# Weighing the atom from phonon curves at W

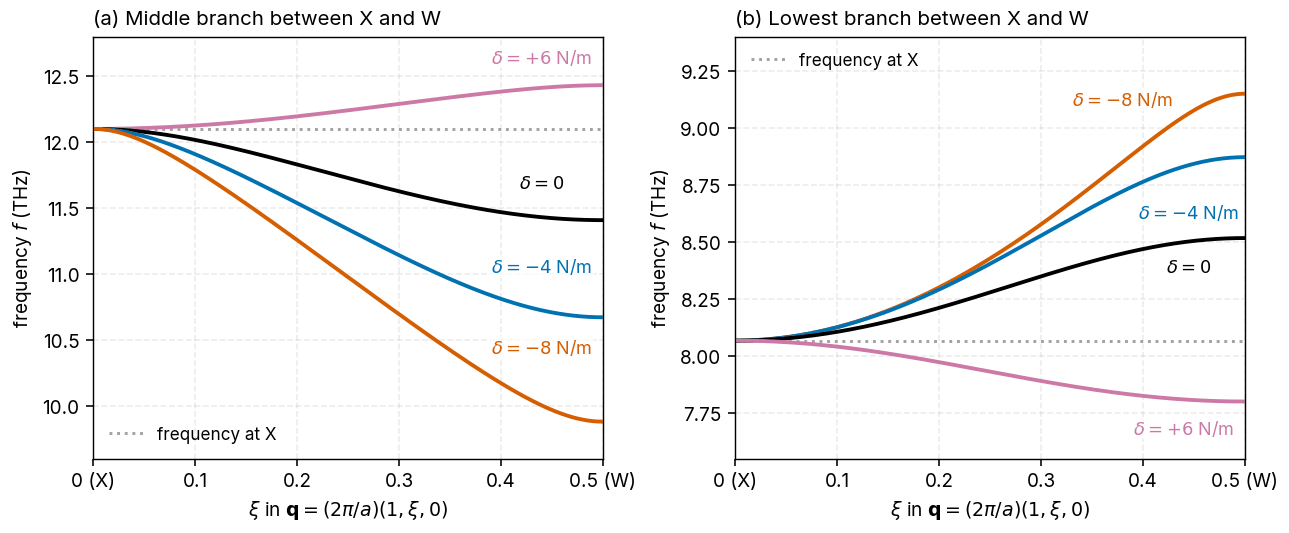

## Exercise

The curves belong to a harmonic model of a monatomic crystal with the diamond structure. For two second neighbours separated by $(a/2)(1,1,0)$, with $a$ the cubic lattice constant, the force-constant block has $\Phi_{xz}=\delta$ and $\Phi_{zx}=-\delta$. Only $\delta$ differs between the curves; the atomic mass $M$ and all other force constants are fixed.

At W, $\delta$ acts only on circular motion in the $xz$ plane. It shifts the diagonal value of $M\omega^2$ by $8\delta$ for one sense of rotation and by $-8\delta$ for the other, with the signs exchanged between the two sublattices. On each sublattice, one sense is decoupled from all other motion. The other mixes with motion along $y$ on the opposite sublattice.

1. One panel shows the decoupled motion at W. Which one?
2. Estimate $M$ in atomic mass units.
3. For the mixed mode in the other panel, estimate the circular share $w$ of the squared, normalized amplitude at W, averaged over $-4\le\delta\le0$ N/m.

## Solution

**1. The panel.** A decoupled level has $M\omega^2$ exactly linear in $\delta$, so $f^2$ at the right-hand edge must be linear too. Squaring the four readings there gives these slopes between successive values of $\delta$, in THz² per N/m:

| Interval of $\delta$ (N/m) | Panel (a) | Panel (b) |
|---|---|---|
| −8 to −4 | 4.1 | −1.3 |
| −4 to 0 | 3.9 | −1.5 |
| 0 to +6 | 4.0 | −2.0 |

In (a) the slope is constant within reading error; in (b) it steepens steadily. The decoupled motion is in (a).

**2. The mass.** The outermost curves give the longest lever. They end at about 9.9 and 12.4 THz, so

$$\frac{\Delta f^2}{\Delta\delta}=\frac{153.8-98.0}{14}\approx3.98\ \text{THz}^2\text{ per N/m}.$$

Since $4\pi^2M\,\Delta f^2=8\,\Delta\delta$,

$$M=\frac{8}{4\pi^2\times3.98\times10^{24}}\ \text{kg}\approx5.1\times10^{-26}\ \text{kg}\approx31\ \text{u}.$$

Reading errors of 0.05 THz at both ends allow about 1 u either way. The unknown constants shift the line but leave its slope alone, so none of them is needed.

**3. The circular share.** By the Hellmann–Feynman theorem, a mode responds to $\delta$ only through its circular part:

$$\frac{d(M\omega^2)}{d\delta}=-8w.$$

The ratio of the slope magnitudes in the two panels is therefore $w$, and the mass cancels. From −4 to 0 N/m, the readings 8.87 and 8.52 THz give a magnitude of 1.52, hence

$$w\approx\frac{1.52}{3.98}\approx0.38.$$

The steepening in (b) now has a meaning: from 0 to +6 N/m the average share is about one half. Positive $\delta$ lowers the circular motion's own level, and the lowest mode takes up more of it.